\section{Power-law range--energy relation for nuclear stopping}

An ion of mass $M_1$, atomic number $Z_1$ and kinetic energy $E$ moves through a target of atoms with mass $M_2$ and atomic number $Z_2$. The range $R(E)$ is defined as the total length of the ion's path from the energy $E$ to rest, measured along the path. The aim is to find how $R$ depends on $E$ when the ion loses energy through elastic collisions with a power-law cross section.

\subsection{Premises}

\begin{enumerate}
\item The target is amorphous: its atoms are placed independently of one another with uniform number density $N$. On a path element $ds$ the expected number of collisions with an energy transfer between $T$ and $T+dT$ is therefore $N\,ds\,d\sigma(E,T)$.
\item Each collision is elastic, non-relativistic and involves the ion and one free target atom initially at rest. The ion has no other energy loss.
\item The interaction is a repulsive power potential,
\begin{equation}
V(r)=A\,r^{-k},\qquad A>0,\qquad k=\frac1m,\qquad 0<m<1 .
\label{eq:pot}
\end{equation}
\item The cross section is evaluated to first order in $V$ (impulse approximation). The resulting form is then adopted for all transfers that the conservation laws allow.
\item The ion slows down continuously: its random energy loss on each path element is replaced by the expected loss.
\end{enumerate}

\subsection{Largest energy transfer}

Let $v$ be the speed of the ion, so that $E=M_1v^2/2$. The centre of mass moves with the velocity $V_c=M_1v/(M_1+M_2)$. In the centre-of-mass frame the target atom approaches with speed $V_c$, and an elastic collision leaves that speed unchanged while turning the velocity by an angle $\theta$. Transformed back to the laboratory, the recoil velocity has the components $V_c(1-\cos\theta)$ and $V_c\sin\theta$ up to the sign of the latter, and the recoil energy is
\begin{equation}
T=\frac{M_2V_c^2}{2}\left[(1-\cos\theta)^2+\sin^2\theta\right]
=2M_2V_c^2\sin^2\frac{\theta}{2}
=\gamma E\sin^2\frac{\theta}{2},
\label{eq:kin}
\end{equation}
with
\begin{equation}
\gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.
\label{eq:gamma}
\end{equation}
The transfers thus fill the interval $0\le T\le\gamma E$. Since $(M_1+M_2)^2-4M_1M_2=(M_1-M_2)^2\ge0$, it follows that $0<\gamma\le1$.

\subsection{The power-law cross section}

To first order in $V$ the ion follows the straight line $x=vt$ at the impact parameter $b$ from a target atom at rest. The impulse along $x$ vanishes, because the force component in that direction is odd in $x$. The perpendicular impulse has the magnitude
\begin{equation}
P=-\frac1v\frac{d}{db}\int_{-\infty}^{\infty}\frac{A\,dx}{(b^2+x^2)^{k/2}} .
\label{eq:impulse}
\end{equation}
The substitution $x=b\tan\phi$ turns the integral into a beta integral, which converges because $k>1$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{dx}{(b^2+x^2)^{k/2}}
=b^{1-k}\int_{-\pi/2}^{\pi/2}\cos^{k-2}\phi\,d\phi
=b^{1-k}\,\frac{\sqrt\pi\,\Gamma\!\left(\frac{k-1}{2}\right)}{\Gamma\!\left(\frac k2\right)} .
\label{eq:beta}
\end{equation}
Differentiation brings down the factor $k-1$, and $\frac{k-1}{2}\Gamma(\frac{k-1}{2})=\Gamma(\frac{k+1}{2})$ gives
\begin{equation}
P=\frac{G A}{v\,b^{k}},\qquad
G=\frac{2\sqrt\pi\,\Gamma\!\left(\frac{k+1}{2}\right)}{\Gamma\!\left(\frac k2\right)} .
\label{eq:P}
\end{equation}
By momentum conservation the target atom receives an impulse of the same magnitude. Its recoil energy is $T=P^2/(2M_2)$, and with $v^2=2E/M_1$ this becomes
\begin{equation}
T=\frac{K}{E\,b^{2k}},\qquad K=\frac{M_1}{4M_2}\,G^2A^2 .
\label{eq:Tb}
\end{equation}
The transfer falls as $b$ grows. Transfers above $T$ therefore come from the disc of radius $b(T)$, whose area follows from equation \eqref{eq:Tb} with $1/k=m$:
\begin{equation}
\sigma(>T)=\pi b^2=\pi\left(\frac{K}{ET}\right)^{m}.
\label{eq:disc}
\end{equation}
The differential cross section is the decrease of this area over $dT$:
\begin{equation}
d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad C=\pi m K^m .
\label{eq:dsigma}
\end{equation}
By premise 4, this expression is used for $0<T\le\gamma E$ and is set to zero for $T>\gamma E$.

\subsection{Stopping cross section}

By premise 1 the expected energy loss on $ds$ is $N\,ds\int T\,d\sigma$. The stopping cross section is defined as
\begin{equation}
S(E)=\int_0^{\gamma E}T\,d\sigma
=C E^{-m}\int_0^{\gamma E}T^{-m}\,dT .
\label{eq:Sdef}
\end{equation}
The antiderivative of $T^{-m}$ is $T^{1-m}/(1-m)$. It vanishes at the lower limit because $m<1$, so
\begin{equation}
S(E)=\frac{C\,\gamma^{1-m}}{1-m}\,E^{1-2m}.
\label{eq:S}
\end{equation}
The number of collisions $N\,ds\int d\sigma$ diverges at $T\to0$ for $m>0$, but the energy they remove is finite.

\subsection{Range and energy along the path}

Premise 5 replaces the random slowing down by the differential equation
\begin{equation}
-\frac{dE}{ds}=N S(E).
\label{eq:csda}
\end{equation}
Since $S>0$ for $E>0$, the energy decreases monotonically and can serve as the variable of integration. The path from $E$ to rest has the length
\begin{equation}
R(E)=\int_0^E\frac{dE'}{N S(E')}
=\frac{(1-m)\gamma^{m-1}}{N C}\int_0^E E'^{\,2m-1}\,dE' .
\label{eq:Rint}
\end{equation}
The last integral equals $E^{2m}/(2m)$ and converges at its lower limit because $m>0$. The range--energy relation is therefore
\begin{equation}
\boxed{\,R(E)=\frac{(1-m)\,\gamma^{m-1}}{2m\,N C}\,E^{2m}\,}
\qquad(0<m<1).
\label{eq:R}
\end{equation}
Comparison with equation \eqref{eq:S} gives the equivalent form
\begin{equation}
R(E)=\frac{E}{2m\,N S(E)} .
\label{eq:RS}
\end{equation}
The factor $1/(2m)$ accounts for the change of stopping power during slowing down. For $m<1/2$ the stopping power falls as the ion slows, and the path is longer than $E/(NS(E))$. For $m=1/2$ the stopping power is constant and the two lengths agree.

The energy after a path length $s$ follows from the same relation. An ion that starts with $E_0$ and has slowed to $E$ has travelled $s=R(E_0)-R(E)$. Insertion of $R(E)=R(E_0)(E/E_0)^{2m}$ yields
\begin{equation}
E(s)=E_0\left[1-\frac{s}{R(E_0)}\right]^{1/(2m)},\qquad 0\le s\le R(E_0).
\label{eq:Es}
\end{equation}

Equation \eqref{eq:Es} is plotted as the remaining fraction $E/E_0$ against $s/R(E_0)$ for the fixed exponents $m=1/3$, $1/2$ and $3/4$, with each path length scaled by the range for its own $m$. The energy falls along a straight line for $m=1/2$. For $m=1/3$ the curve flattens towards the end of the path, whereas for $m=3/4$ it becomes steeper.

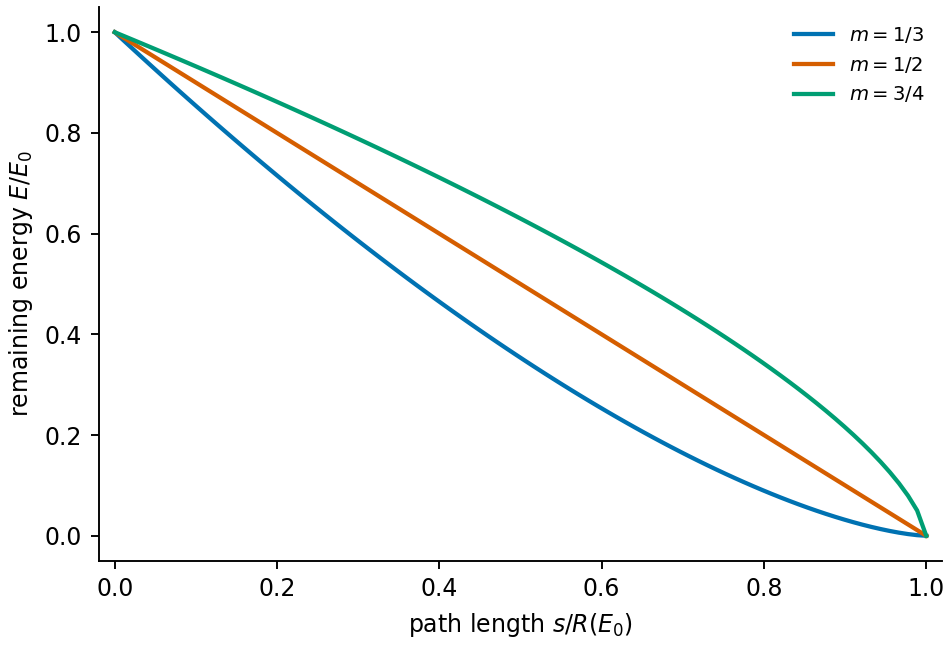

\subsection{Mean path length without continuous slowing down}

The effect of premise 5 can be derived within the same model. Keep premises 1 to 4, let the losses be random, and define
\begin{equation}
J=\int_0^{\gamma}\frac{1-(1-u)^{2m}}{u^{1+m}}\,du,
\qquad
\Phi(E)=\frac{E^{2m}}{N C J}.
\label{eq:J}
\end{equation}
Near $u=0$ the integrand behaves as $2m\,u^{-m}$, so $J$ is finite. At energy $E>0$ the expected decrease of $\Phi$ per unit path length is, with $T=uE$,
\begin{equation}
N\int_0^{\gamma E}\left[\Phi(E)-\Phi(E-T)\right]d\sigma
=\frac{E^{-m}}{J}\int_0^{\gamma E}\frac{E^{2m}-(E-T)^{2m}}{T^{1+m}}\,dT
=1 .
\label{eq:gen}
\end{equation}
All powers of $E$ have cancelled. Let $p(s)$ be the probability that the ion still moves after the path length $s$. Ions at rest do not change $\Phi$, so the average over many ions obeys $d\langle\Phi\rangle/ds=-p(s)$, and integration gives
\begin{equation}
\int_0^{s}p(s')\,ds'=\Phi(E_0)-\langle\Phi\rangle(s).
\label{eq:dynkin}
\end{equation}
The left side is bounded by $\Phi(E_0)$, and $p$ does not increase with $s$; hence $p(s)\to0$ as $s\to\infty$. Since $0\le\langle\Phi\rangle(s)\le\Phi(E_0)\,p(s)$, the average $\langle\Phi\rangle$ also tends to zero. The integral of $p$ over all $s$ is the mean path length $\bar R$, so $\bar R(E_0)=\Phi(E_0)$. Its ratio to the range of equation \eqref{eq:R} is
\begin{equation}
\rho=\frac{\bar R(E)}{R(E)}=\frac{2m\,\gamma^{1-m}}{(1-m)\,J},
\label{eq:rho}
\end{equation}
which does not depend on energy. Continuous slowing down thus preserves the power $E^{2m}$ and changes the prefactor.

The sign of the change follows from the shape of $(1-u)^{2m}$. For $m<1/2$ this function is concave and lies below its tangent $1-2mu$ for $0<u\le1$. Then $J>2m\gamma^{1-m}/(1-m)$ and $\rho<1$. For $m>1/2$ it is convex and $\rho>1$. For $m=1/2$ it is linear and $\rho=1$.

\subsection{Illustration: indium in a model carbon target}

Consider indium ions with $E_0=$ 20 keV in an amorphous carbon target described by $m=1/3$. The given atomic data are $Z_1=$ 49, $Z_2=$ 6, $M_1=$ 114.818 amu and $M_2=$ 12.011 amu. The number density is an assumed parameter, $N=$ 100 nm$^{-3}$.

The exponent $m=1/3$ corresponds to $k=3$. The potential is written with a screening length $a$ and a dimensionless strength $\kappa$:
\begin{equation}
V(r)=\frac{\kappa E_a}{2}\left(\frac ar\right)^3,
\qquad
E_a=\frac{2Z_1Z_2e^2}{4\pi\varepsilon_0a} ,
\label{eq:model}
\end{equation}
where $e$ is the elementary charge and SI units are used. Both $a=$ 0.0115 nm and $\kappa=$ 2.7 are assumed parameters. The lengths below therefore belong to this model system.

For $k=3$ equation \eqref{eq:P} gives $G=2\sqrt\pi\,\Gamma(2)/\Gamma(3/2)=4$. With $A=\kappa E_aa^3/2$, equation \eqref{eq:Tb} becomes $K=(M_1/M_2)\kappa^2E_a^2a^6$, and equation \eqref{eq:dsigma} yields
\begin{equation}
C=c_0E_a^{2/3},\qquad
c_0=\frac{\pi}{3}\,\kappa^{2/3}a^2\left(\frac{M_1}{M_2}\right)^{1/3}.
\label{eq:c0}
\end{equation}
For $m=1/3$ the factor $(1-m)/(2m)$ equals 1, and equation \eqref{eq:R} reduces to
\begin{equation}
R(E_0)=\frac{\gamma^{-2/3}}{N c_0}\left(\frac{E_0}{E_a}\right)^{2/3}.
\label{eq:Rnum}
\end{equation}

The intermediate values are as follows.
\begin{itemize}
\item Equation \eqref{eq:gamma} gives $\gamma=$ 0.343.
\item Equation \eqref{eq:model} gives $E_a=$ 73.6 keV.
\item Equation \eqref{eq:c0} gives $c_0=$ 0.0570 \AA$^2$.
\item Equation \eqref{eq:S} gives an initial stopping power $NS(E_0)=$ 2000 eV/nm.
\end{itemize}
The continuous-slowing-down range is then
\begin{equation}
R(E_0)=\text{15.0 nm}.
\label{eq:result}
\end{equation}
The form \eqref{eq:RS}, which reads $R=3E_0/(2NS(E_0))$ here, gives 15.0 nm as well.

By equation \eqref{eq:Es}, the ion retains 7.07 keV at half of this path length. With random losses, the integral \eqref{eq:J} is $J=$ 0.5024 and the ratio \eqref{eq:rho} is $\rho=$ 0.9752. The mean path length in the same model is therefore $\bar R=\rho R=$ 14.6 nm, shorter than the continuous-slowing-down value, as the concavity argument requires for $m<1/2$. A doubling of the initial energy multiplies both lengths by $2^{2/3}=$ 1.59.